\section{Finite capture rate at steps in precursor-mediated sticking}

\subsection{Result and assumption}

A gas of number flux $F$ strikes a surface made of equal terraces of width $L$, separated by straight parallel steps. A molecule is trapped with probability $\alpha$, at any point of the terrace, into a mobile precursor state. There it diffuses with coefficient $D$ and desorbs at rate $1/\tau$. Chemisorption takes place at the steps alone. The precursor coverage is low enough that trapped molecules do not affect each other, the steps stay open, and the precursor density is stationary. With the diffusion length $\lambda=\sqrt{D\tau}$ and perfectly absorbing steps, the mean sticking probability is
\begin{equation}
s_0=\alpha\,\frac{2\lambda}{L}\tanh\eta ,\qquad \eta=\frac{L}{2\lambda}.
\label{eq:ideal}
\end{equation}

The assumption examined here is perfect absorption. It is replaced by a finite rate of capture from the row of sites next to the step. All other premises are kept. The correction is then evaluated for a model of NO on stepped Pd(111), whose energies and lengths are assumed; the resulting numbers belong to the model.

\subsection{Where the assumption enters}

Let $x$ be the distance from the middle of a terrace, measured across the steps, and let $n(x)$ be the precursor density per area. The stationary balance of trapping, diffusion and desorption is
\begin{equation}
D\,n''-\frac{n}{\tau}+\alpha F=0 ,\qquad -\frac{L}{2}<x<\frac{L}{2}.
\label{eq:balance}
\end{equation}
This equation holds inside the terrace and contains no property of the step. Its even solutions are
\begin{equation}
n(x)=\alpha F\tau\left[1-A\cosh\frac{x}{\lambda}\right],
\label{eq:general}
\end{equation}
with one free constant $A$. The step fixes this constant. Perfect absorption means $n(\pm L/2)=0$, hence $A=1/\cosh\eta$.

The sticking probability is the number of molecules captured per incident molecule. Both edges of the terrace contribute the same outward flux, so
\begin{equation}
s=\frac{2D\,|n'(L/2)|}{FL}=\alpha\,\frac{2\lambda}{L}\,A\sinh\eta .
\label{eq:sdef}
\end{equation}
Inserting $A=1/\cosh\eta$ gives Eq.~(\ref{eq:ideal}). The assumption therefore enters at one place, the boundary value of the density, and acts through the constant $A$.

\subsection{Boundary condition for a finite capture rate}

The boundary condition follows from a count of hops. The adsorption sites form rows parallel to the step, a distance $b$ apart, and the terrace holds $N$ rows, so that $L=Nb$. A molecule passes to the next row on a given side at rate $w$. Hops along a row leave its row number unchanged and drop out. With $n_i$ the density in row $i$, the balance for an inner row is
\begin{equation}
\alpha F+w\,(n_{i+1}+n_{i-1}-2n_i)-\frac{n_i}{\tau}=0 .
\label{eq:inner}
\end{equation}
For a density that varies slowly from row to row this becomes Eq.~(\ref{eq:balance}) with $D=wb^2$, and therefore $\lambda=b\sqrt{w\tau}$.

From row 1, next to the step, a molecule enters the chemisorbed state at rate $rw$, where $0<r\le 1$. The balance for this row is
\begin{equation}
\alpha F+w\,(n_2-n_1)-rw\,n_1-\frac{n_1}{\tau}=0 .
\label{eq:edge}
\end{equation}
Equation~(\ref{eq:edge}) takes the form of Eq.~(\ref{eq:inner}) if a fictitious row 0 is added with
\begin{equation}
n_0=(1-r)\,n_1 .
\label{eq:ghost}
\end{equation}
The edge of the terrace lies midway between rows 0 and 1. There the density is $(n_0+n_1)/2$ and the gradient into the terrace is $(n_1-n_0)/b$. By Taylor expansion about the edge, these two expressions differ from the true values by $b^2n''/8$ and $b^2n'''/24$ to leading order. Since $n''$ is at most $\alpha F\tau/\lambda^2$ in magnitude and $n'''=n'/\lambda^2$, the differences are smaller than the scales $\alpha F\tau$ of the density and $\alpha F\tau/\lambda$ of its gradient by a factor of order $(b/\lambda)^2$. They are dropped on the premise $b\ll\lambda$.

The ratio of edge density to inward gradient is a length,
\begin{equation}
\ell=\frac{(n_0+n_1)/2}{(n_1-n_0)/b}=b\left(\frac{1}{r}-\frac12\right),
\label{eq:ell}
\end{equation}
and the boundary condition at the right-hand edge reads
\begin{equation}
n+\ell\,n'=0\qquad\text{at } x=\frac{L}{2},
\label{eq:robin}
\end{equation}
with its mirror image at the left-hand edge. The tangent to the density at the edge reaches zero a distance $\ell$ outside the terrace. Perfect absorption is the case $\ell=0$. For $r=1$, where capture is as fast as a hop between rows, $\ell=b/2$: the tangent reaches zero at the fictitious row 0. A row model with $r\le1$ thus keeps a correction of at least half a row spacing.

A molecule may also cross the step without being captured. If the crossing rate is the same in both directions and both sides of the step capture with the same $r$, the densities on the two sides are equal, because all terraces are equal and each profile is even. The two crossing fluxes then cancel, and Eq.~(\ref{eq:robin}) stands unchanged.

\subsection{The first correction}

Equation~(\ref{eq:general}) in Eq.~(\ref{eq:robin}) gives
\begin{equation}
1-A\cosh\eta=\frac{\ell}{\lambda}\,A\sinh\eta ,\qquad
A=\frac{1}{\cosh\eta+(\ell/\lambda)\sinh\eta}.
\label{eq:A}
\end{equation}
With Eq.~(\ref{eq:sdef}) the sticking probability becomes
\begin{equation}
s=\frac{s_0}{1+\varepsilon},\qquad
\varepsilon=\frac{\ell}{\lambda}\tanh\frac{L}{2\lambda}.
\label{eq:full}
\end{equation}
To first order in $\ell$,
\begin{equation}
s\simeq s_0\,(1-\varepsilon)=
\alpha\,\frac{2\lambda}{L}\tanh\eta\left[1-\frac{\ell}{\lambda}\tanh\eta\right].
\label{eq:first}
\end{equation}
This is the first correction to Eq.~(\ref{eq:ideal}). What it leaves out follows from
\begin{equation}
\frac{1}{1+\varepsilon}-(1-\varepsilon)=\frac{\varepsilon^2}{1+\varepsilon}.
\label{eq:rest}
\end{equation}
The remainder is positive, so the first-order expression lies below the full one.

The two factors of $\tanh\eta$ in the correction have separate origins. The first comes from the ideal flux: at the edge the gradient of the ideal profile is $(\alpha F\tau/\lambda)\tanh\eta$. A slow step raises the edge density from zero to $\ell$ times this gradient. The second comes from the spread of the added density into the terrace, where it desorbs. This reading also covers a step whose two sides capture at different rates. Let the edges of a terrace have lengths $\ell_+$ and $\ell_-$, and let no molecule cross a step. The first-order change $\delta n$ obeys
\begin{equation}
\lambda^2\,\delta n''=\delta n ,\qquad
\delta n(\pm L/2)=\ell_\pm\,\frac{\alpha F\tau}{\lambda}\tanh\eta .
\end{equation}
Its odd part integrates to zero over the terrace. Its even part is proportional to $\cosh(x/\lambda)$, and
\begin{equation}
\int_{-L/2}^{L/2}\delta n\,dx=(\ell_++\ell_-)\,\alpha F\tau\,\tanh^2\eta .
\end{equation}
Each added molecule desorbs at rate $1/\tau$ and is lost to capture. Division by $\tau FL$ gives the loss of sticking,
\begin{equation}
\delta s=-\frac{\alpha(\ell_++\ell_-)}{L}\tanh^2\eta
=-s_0\,\frac{\ell_++\ell_-}{2\lambda}\tanh\eta .
\label{eq:two}
\end{equation}
To first order, the mean of the two lengths takes the place of $\ell$.

\subsection{Dependence on terrace width}

For equal edges, Eq.~(\ref{eq:full}) can be written as a sum of resistances,
\begin{equation}
\frac1s=\frac1{s_0}+\frac{L\,\ell}{2\alpha\lambda^2}
=\frac1{s_0}+\frac{L}{2\alpha k\tau},\qquad k=\frac{D}{\ell}.
\label{eq:series}
\end{equation}
The first term describes transport to a perfect step, and the second describes capture at the edge with velocity $k$. At fixed $k$ and $\tau$ the second term does not depend on $D$.

Two limits follow from Eq.~(\ref{eq:full}). On narrow terraces, $L\ll\lambda$,
\begin{equation}
s_0\to\alpha,\qquad \varepsilon\to\frac{L\,\ell}{2\lambda^2},
\label{eq:narrow}
\end{equation}
so the correction vanishes in proportion to $L$: a molecule returns to the edges many times before it desorbs. On wide terraces, $L\gg\lambda$, the correction tends to $\varepsilon\to\ell/\lambda$. Since $\tanh\eta<1$, this is also its upper bound at any width.

\subsection{Size in the model of NO on stepped Pd(111)}

The model is a diatomic molecule, standing for NO, on stepped fcc(111) terraces, standing for Pd(111). The row spacing is assumed to be $b=0.24$~nm and the terrace to hold $N=40$ rows, so that $L=9.60$~nm. The desorption energy of the precursor is assumed to be $E_{\mathrm d}=0.25$~eV and the barrier for a hop to the next row $E_{\mathrm m}=0.10$~eV. Capture at the step is assumed to need an energy $\Delta E=30$~meV above $E_{\mathrm m}$. The three rates are taken to share one prefactor, and the energies are taken as independent of temperature. Then
\begin{equation}
w\tau=\exp\frac{E_{\mathrm d}-E_{\mathrm m}}{k_{\mathrm B}T},\qquad
r=\exp\left(-\frac{\Delta E}{k_{\mathrm B}T}\right),
\label{eq:rates}
\end{equation}
and the prefactor drops out of $\lambda$, $\ell$ and $s/\alpha$.

At $T=300$~K the diffusion length is $\lambda=4.37$~nm, and perfect steps would give $s_0/\alpha=0.728$. The rate ratio is $r=0.313$, hence $\ell=0.646$~nm and $\varepsilon=0.118$. The first correction therefore lowers the sticking by 11.8 per cent, to $s/\alpha=0.642$. The full expression~(\ref{eq:full}) gives $s/\alpha=0.651$, a reduction of 10.6 per cent. The upper bound $\ell/\lambda$, reached on wide terraces, is 0.148.

The continuum step of the derivation can be tested within the same model. Solving Eqs.~(\ref{eq:inner}) and~(\ref{eq:edge}) for all 40 rows as a linear system gives $s/\alpha=0.6507$, against 0.6509 from Eq.~(\ref{eq:full}).

Table~\ref{tab:barrier} shows how the correction depends on the extra barrier, with all other parameters kept.

\begin{table}[h]
\centering
\caption{Correction for finite capture in the model at 300~K. The values of $\Delta E$ are assumed.}
\label{tab:barrier}
\begin{tabular}{ccccc}
\hline
$\Delta E$ (meV) & $\ell$ (nm) & $\varepsilon$ & $s/s_0$, first order & $s/s_0$, full \\
\hline
0 & 0.120 & 0.0220 & $0.978$ & 0.978 \\
30 & 0.646 & 0.118 & $0.882$ & 0.894 \\
60 & 2.32 & 0.426 & $0.574$ & 0.701 \\
90 & 7.68 & 1.41 & $-0.408$ & 0.415 \\
\hline
\end{tabular}
\end{table}

The first row is the remainder that half a row spacing leaves when capture is as fast as a hop. In the last row $\varepsilon$ exceeds 1 and the first-order value is negative, which a probability cannot be; there Eq.~(\ref{eq:full}) has to be used.

The replacement of perfect absorption by a finite capture rate, Eqs.~(\ref{eq:ideal}), (\ref{eq:full}) and~(\ref{eq:first}), is plotted against the terrace width for the model at $T=300$~K with $\Delta E=60$~meV. On narrow terraces the three curves draw together towards $s/\alpha=1$. On wider ones perfect absorption overstates the sticking, while the first-order expression falls below the full one.

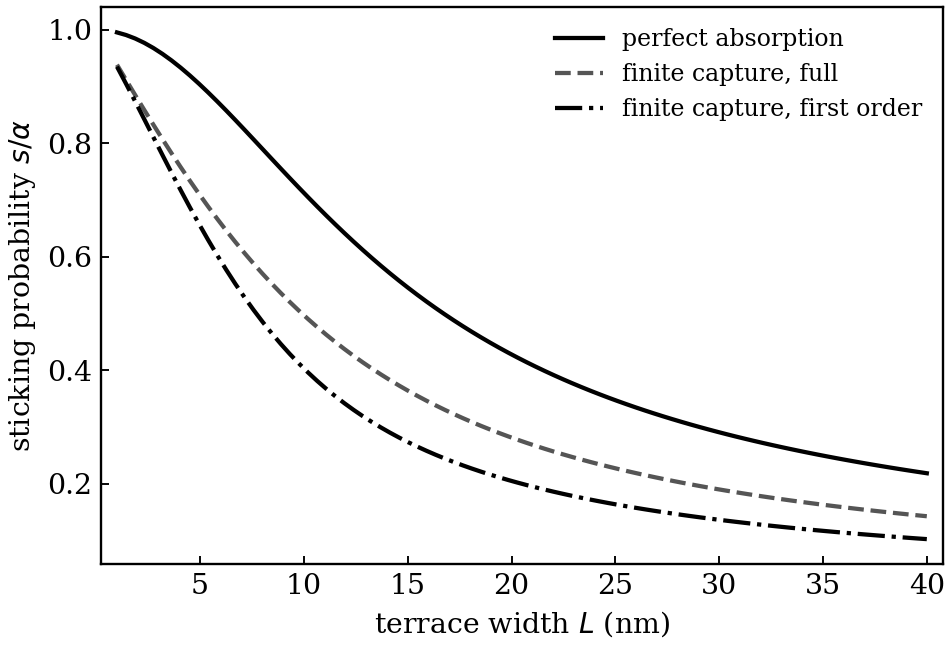

The condition that perfect absorption overstates the sticking by no more than a chosen amount can be put as a bound on the barrier. Requiring $\varepsilon\le\delta$ and using Eqs.~(\ref{eq:ell}) and~(\ref{eq:rates}) gives
\begin{equation}
\Delta E\le k_{\mathrm B}T\,\ln\left[\frac12+\frac{\delta\,\lambda}{b\tanh\eta}\right].
\label{eq:bound}
\end{equation}
Because $s_0/s-1=\varepsilon$, the number $\delta$ is the overestimate relative to the true sticking. For $\delta=5$ per cent the model allows an extra barrier of at most 12.7~meV.

\subsection{Dependence on temperature}

With $\beta=1/(k_{\mathrm B}T)$ and $\Delta=E_{\mathrm d}-E_{\mathrm m}>0$,
\begin{equation}
\frac{\ell}{\lambda}=\left(e^{\beta\Delta E}-\frac12\right)e^{-\beta\Delta/2},
\end{equation}
and differentiation gives
\begin{equation}
\frac{d}{d\beta}\,\frac{\ell}{\lambda}
=e^{\beta(\Delta E-\Delta/2)}\left[\Delta E-\frac{\Delta}{2}\left(1-\frac r2\right)\right].
\label{eq:slope}
\end{equation}
Since $r\le1$, the bracket is negative at every temperature if $\Delta E<\Delta/4$. The ratio $\ell/\lambda$ then grows on heating. So does $\tanh(L/2\lambda)$, because $\lambda$ shrinks on heating when $\Delta>0$. Hence $\varepsilon$ grows with temperature at every terrace width.

The model meets this condition, as $\Delta/4=37.5$~meV exceeds $\Delta E=30$~meV. Heating from 300~K to 400~K raises $\varepsilon$ from 0.118 to 0.210. Over the same interval $\ell$ falls from 0.646~nm to 0.453~nm, while $\lambda$ falls from 4.37~nm to 2.11~nm. Capture at the step becomes faster relative to hopping, yet the shorter diffusion length outweighs this gain: a molecule that is not captured at its first contacts with the step has fewer chances to return before it desorbs.